Dear Jana,

When one resonance line of a metal atom in a sputter-deposition plasma takes most of the oscillator strength of its outer electron, sum rules limit what is left for photoionisation. Below are the sum rules, two derivations, the premises of each, and numbers for a model atom.

## Conventions and results

I use Hartree atomic units ($\hbar=m_e=e=4\pi\varepsilon_0=1$, so $c=1/\alpha$ with $\alpha$ the fine-structure constant). The atom has $N$ nonrelativistic electrons and a fixed point nucleus of charge $Z$. Light is polarised along $z$ and treated in the dipole approximation. With $D=\sum_i z_i$ and $P=\sum_i p_{z,i}$, a force $F(t)$ on each electron adds $-F(t)D$ to the Hamiltonian

$$H=\sum_i\Big(\tfrac12 p_i^2-\frac{Z}{r_i}\Big)+\sum_{i<j}\frac{1}{r_{ij}} .$$

For a transition from the initial state $|0\rangle$ to $|n\rangle$ with energy difference $\omega_n=E_n-E_0$, the oscillator strength and its moments are

$$f_n=2\omega_n|\langle n|D|0\rangle|^2,\qquad S(k)=\sum_n f_n\,\omega_n^k .$$

The sum includes the continuum, where $f_n$ becomes a density $df/dE$ in the transition energy $E$ and the final states are normalised per unit energy. The results are

$$\sigma=2\pi^2\alpha a_0^2\,\frac{df}{dE}\quad(E\text{ in hartree}),\tag{1}$$

$$S(0)=N,\qquad S(-2)=\alpha_s,\qquad S(2)=\frac{4\pi}{3}Z\rho(0),\tag{2}$$

where $\alpha_s$ is the static dipole polarisability and $\rho(0)$ the electron density at the nucleus. For $S(-2)$ and $S(2)$ the initial state is a spherical ground state, nondegenerate apart from spin. The rule for $S(0)$ needs neither property.

For one electron in a local central potential $U(r)$, the same for every $l$, let $F_{l\to l'}$ be the sum of $f$ over all levels with angular momentum $l'$, averaged over the initial $m$. Levels below the initial one enter with negative $f$. Then

$$F_{l\to l+1}=\frac{(l+1)(2l+3)}{3(2l+1)},\qquad F_{l\to l-1}=-\frac{l(2l-1)}{3(2l+1)} .\tag{3}$$

Both derivations of (3) start from the recurrence

$$\cos\theta\,Y_{lm}=c_{l+1,m}Y_{l+1,m}+c_{l,m}Y_{l-1,m},\qquad c_{l,m}^2=\frac{l^2-m^2}{4l^2-1}.$$

The mean of $m^2$ is $l(l+1)/3$, so the mean squared coefficient is $l_>/[3(2l+1)]$, where $l_>$ is the larger of $l$ and $l'$. Hence

$$F_{l\to l'}=\frac{2l_>}{3(2l+1)}A_{l'},\qquad A_{l'}=\sum_n(\varepsilon_{nl'}-\varepsilon)\Big(\int_0^\infty u_{nl'}\,r\,u\,dr\Big)^2 .\tag{4}$$

Here $u$ is the normalised initial radial function (that is, $r$ times the radial wave function), with energy $\varepsilon$. The two routes find $A_{l'}$ in different ways.

## First derivation: closure and commutators

**Cross section.** A force $F\cos\omega t$ has a resonant part of amplitude $F/2$. The golden rule gives the rate $2\pi(F/2)^2|\langle E|D|0\rangle|^2$, and the intensity is $cF^2/(8\pi)$. The cross section is the absorbed power divided by the intensity:

$$\sigma=\frac{\omega\,(\pi F^2/2)\,|\langle E|D|0\rangle|^2}{cF^2/(8\pi)}=\frac{4\pi^2\omega}{c}|\langle E|D|0\rangle|^2=\frac{2\pi^2}{c}\frac{df}{dE}.$$

With $1/c=\alpha$ and the area unit $a_0^2$ restored, this is (1).

**$S(0)$.** Expanding the double commutator and inserting a complete set of states gives

$$\langle[D,[H,D]]\rangle=2\langle D(H-E_0)D\rangle=S(0).$$

Only the kinetic energy fails to commute with $D$, so $[H,D]=-iP$. Since $[D,P]=iN$, the double commutator equals $N$.

**$S(2)$.** The matrix element of $[H,D]=-iP$ gives $\langle n|P|0\rangle=i\omega_n\langle n|D|0\rangle$. Therefore

$$S(2)=2\sum_n\omega_n|\langle n|P|0\rangle|^2=\langle[P,[H,P]]\rangle .$$

The electron repulsion depends on coordinate differences and commutes with $P$. The nuclear attraction leaves

$$S(2)=\Big\langle\sum_i\frac{\partial^2}{\partial z_i^2}\Big(-\frac{Z}{r_i}\Big)\Big\rangle .$$

In a spherical density the three directions contribute equally, so $\partial^2/\partial z^2$ may be replaced by $\nabla^2/3$. With $\nabla^2(-Z/r)=4\pi Z\,\delta(\mathbf r)$ the result is $S(2)=(4\pi/3)Z\rho(0)$.

**$S(-2)$.** A static force $F$ shifts the ground-state energy in second order by $-F^2\sum_n|\langle n|D|0\rangle|^2/\omega_n$. By definition this is $-\tfrac12\alpha_sF^2$. Hence $\alpha_s=2\sum_n|\langle n|D|0\rangle|^2/\omega_n=\sum_n f_n/\omega_n^2$.

**Partial sums.** Let $h_l=-\tfrac12d^2/dr^2+l(l+1)/(2r^2)+U(r)$. Closure over the eigenfunctions of $h_{l'}$ turns (4) into

$$A_{l'}=\int_0^\infty r\,u\,(h_{l'}-\varepsilon)\,r\,u\,dr .$$

Write $h_{l'}=h_l+[l'(l'+1)-l(l+1)]/(2r^2)$. Because $h_lu=\varepsilon u$, we have $(h_l-\varepsilon)ru=[h_l,r]u=-u'$. Integration by parts gives $-\int r\,u\,u'\,dr=\tfrac12$, so

$$A_{l'}=\frac12+\frac{l'(l'+1)-l(l+1)}{2}.$$

This is $A_{l+1}=(2l+3)/2$ and $A_{l-1}=-(2l-1)/2$. Equation (4) then gives (3).

## Second derivation: a kick and Newton's law

Apply the force $F(t)=\kappa\,\delta(t)$ with small $\kappa$. The state just after the kick is $e^{i\kappa D}|0\rangle$. To first order in $\kappa$, level $n$ has amplitude $i\kappa\langle n|D|0\rangle e^{-i\omega_nt}$ relative to the initial state. The change in the mean of $D$ is therefore

$$\delta D(t)=2\kappa\sum_n|\langle n|D|0\rangle|^2\sin\omega_nt=\kappa\sum_n f_n\frac{\sin\omega_nt}{\omega_n}.\tag{5}$$

Mechanics and electrostatics now supply the left side.

**Cross section.** The Fourier transform of the kick is $\kappa$ at every frequency. By Parseval's theorem its energy per unit area and unit positive frequency is $c\kappa^2/(4\pi^2)$. First-order excitation of a level at $\omega$ uses the component of the pulse at $\omega$. The level is populated with probability $\kappa^2|\langle n|D|0\rangle|^2$ and stores $\omega_n$ times that, or $\kappa^2f_n/2$. Per unit energy,

$$\sigma\,\frac{c\kappa^2}{4\pi^2}=\frac{\kappa^2}{2}\frac{df}{dE},$$

which is (1).

**$S(0)$.** The kick raises the mean velocity of each electron by $\kappa$, whatever the state. Hence $\delta\dot D(0^+)=N\kappa$. The derivative of (5) at $t=0^+$ is $\kappa S(0)$, so $S(0)=N$.

**$S(2)$.** At early times the electron cloud moves rigidly by $s=\kappa t$. The mutual repulsions cancel in the total force by Newton's third law. The nucleus now sits a distance $s$ from the centre of a spherical cloud. By Gauss's theorem it interacts with the charge inside radius $s$, of magnitude $(4\pi/3)s^3\rho(0)$ for small $s$. The cloud is pulled back with a force of magnitude

$$\frac{Z}{s^2}\cdot\frac{4\pi}{3}s^3\rho(0)=\frac{4\pi}{3}Z\rho(0)\,\kappa t .$$

The second derivative of (5) is $-\kappa\sum_nf_n\omega_n\sin\omega_nt$, which starts as $-\kappa S(2)\,t$. Comparison gives $S(2)=(4\pi/3)Z\rho(0)$.

**$S(-2)$.** A force switched on slowly as $Fe^{\eta t}$ up to $t=0$ is a succession of small kicks. Adding their responses (5) gives

$$\delta D(0)=F\sum_n\frac{f_n}{\omega_n}\int_0^\infty e^{-\eta\tau}\sin\omega_n\tau\,d\tau=F\sum_n\frac{f_n}{\omega_n^2+\eta^2}.$$

As $\eta\to0$ the left side becomes the static displacement $\alpha_sF$, hence $S(-2)=\alpha_s$.

**Partial sums.** For one electron, the kick argument gives $S(0)=1$ for each $m$ separately. Choose $m=l$. No state with angular momentum $l-1$ has this $m$, and $z$ conserves $m$, so all the strength goes to $l+1$. The angular weight is $c_{l+1,l}^2=1/(2l+3)$. Therefore

$$1=\frac{2}{2l+3}A_{l+1},\qquad A_{l+1}=\frac{2l+3}{2}.$$

Equation (4) gives $F_{l\to l+1}$. The average over $m$ of the total strength is also 1, so

$$F_{l\to l-1}=1-\frac{(l+1)(2l+3)}{3(2l+1)}=-\frac{l(2l-1)}{3(2l+1)} .$$

No radial equation was used.

## What each route assumes

Both routes assume the Hamiltonian and dipole coupling stated above, first-order absorption, a complete set of final states and convergent moments. For $S(2)$ both assume a point nucleus and a spherical density. For (3) both assume one local central potential shared by all $l$. Locality makes $U$ commute with $z$, and the common potential lets one Hamiltonian serve both channels.

The first route further assumes that the commutators may be evaluated on the initial state. In the partial sums it needs $r\,u^2$ to vanish at both ends of the radial range, so that the integration by parts leaves no boundary term.

The second route further assumes that $\kappa$ is taken to zero before $t$. For $S(2)$ it assumes that the distortion of the moving cloud changes the force by less than order $t$. For $S(-2)$ it assumes that slow switching leads to the static response. Its partial sums need the $S(0)$ rule for the state with $m=l$ and the total averaged over $m$.

## Numbers for a model metal atom

In practical units the prefactor of (1) is

$$K=2\pi^2\alpha a_0^2E_h,$$

with $E_h$ the hartree. Its value is 109.8 Mb eV per unit of $f$, where $1\ \mathrm{Mb}=10^{-18}\ \mathrm{cm^2}$.

The model has one outer electron and no core levels. Its potential is assumed to be

$$U(r)=-\frac1r+\frac{b}{2r^2},$$

with an assumed core repulsion $b$ = 1. The second term adds to the centrifugal term. With $\nu_l=\tfrac12+\sqrt{(l+\tfrac12)^2+b}$, the levels are $-1/[2(\nu_l+k)^2]$ for $k=0,1,2,\dots$, and the lowest radial function is proportional to $r^{\nu_l}e^{-r/\nu_l}$. Between the lowest levels of two neighbouring channels, with $\nu$ and $\nu'$, the squared radial integral is

$$R^2=\frac{(2/\nu)^{2\nu+1}(2/\nu')^{2\nu'+1}\,\Gamma(\nu+\nu'+2)^2}{\Gamma(2\nu+1)\,\Gamma(2\nu'+1)\,(1/\nu+1/\nu')^{2\nu+2\nu'+4}} .$$

The line strength is $f=2l_>\omega R^2/[3(2l+1)]$. The s ground state has an ionisation energy of 5.20 eV, and its resonance line to the lowest p level lies at 2.63 eV.

| Channel | Full sum | Line between lowest levels | Rest of the sum | $K$ × rest (Mb eV) |
|---|---|---|---|---|
| s → p | 1 | 0.855 | 0.145 | 15.9 |
| p → d | 10/9 | 0.837 | 0.274 | 30.1 |
| p → s | −1/9 | −0.285 | 0.174 | 19.1 |

The resonance line takes more than four fifths of the ground-state strength. Every transition in the "rest" column goes upward in energy and has $f\ge0$. The last column is therefore an upper bound on the photoionisation cross section, integrated over photon energy, into that partial wave. The p rows apply to an atom already excited to the lowest p level. Its line to the s ground state is emission and has negative $f$.

The plot below shows the strength of the resonance line from the s ground state as the core repulsion $b$ varies, with the attraction $-1/r$ held fixed. The line takes a growing share of the full sum as $b$ increases, so the gap that limits photoionisation from the ground state narrows.

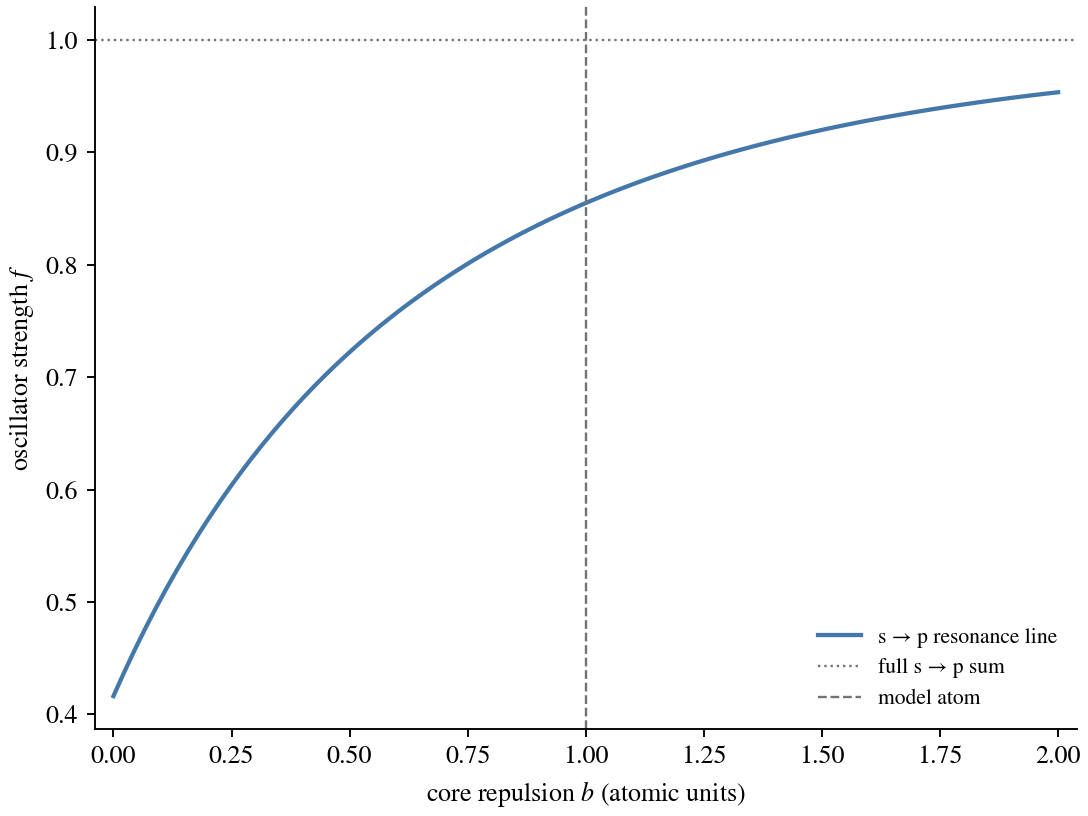

The same numbers bracket the polarisability of the ground state. The resonance line alone contributes $f/\omega^2$, or 91.4 $a_0^3$. The rest of the strength lies at or above the second p level, at transition energy $\omega'$, and adds at most $(1-f)/\omega'^2$. The upper bound is thus 98.3 $a_0^3$. Solving the static first-order equation in the six functions $r^{\nu_1+j}e^{-r/\nu_0}$, $j=0,\dots,5$, gives 96.5 $a_0^3$, which lies between the bounds.

If the potential also holds a filled p level below the outer s electron, the s → p sum of 1 includes a negative term for that level. The exclusion principle blocks this transition. The sum over the empty p levels is then $1+|f_{\rm down}|$, where $f_{\rm down}$ is the blocked strength summed over the filled p levels. In that case the bound on the ionisation strength must start from this larger sum.

Yours,
Martin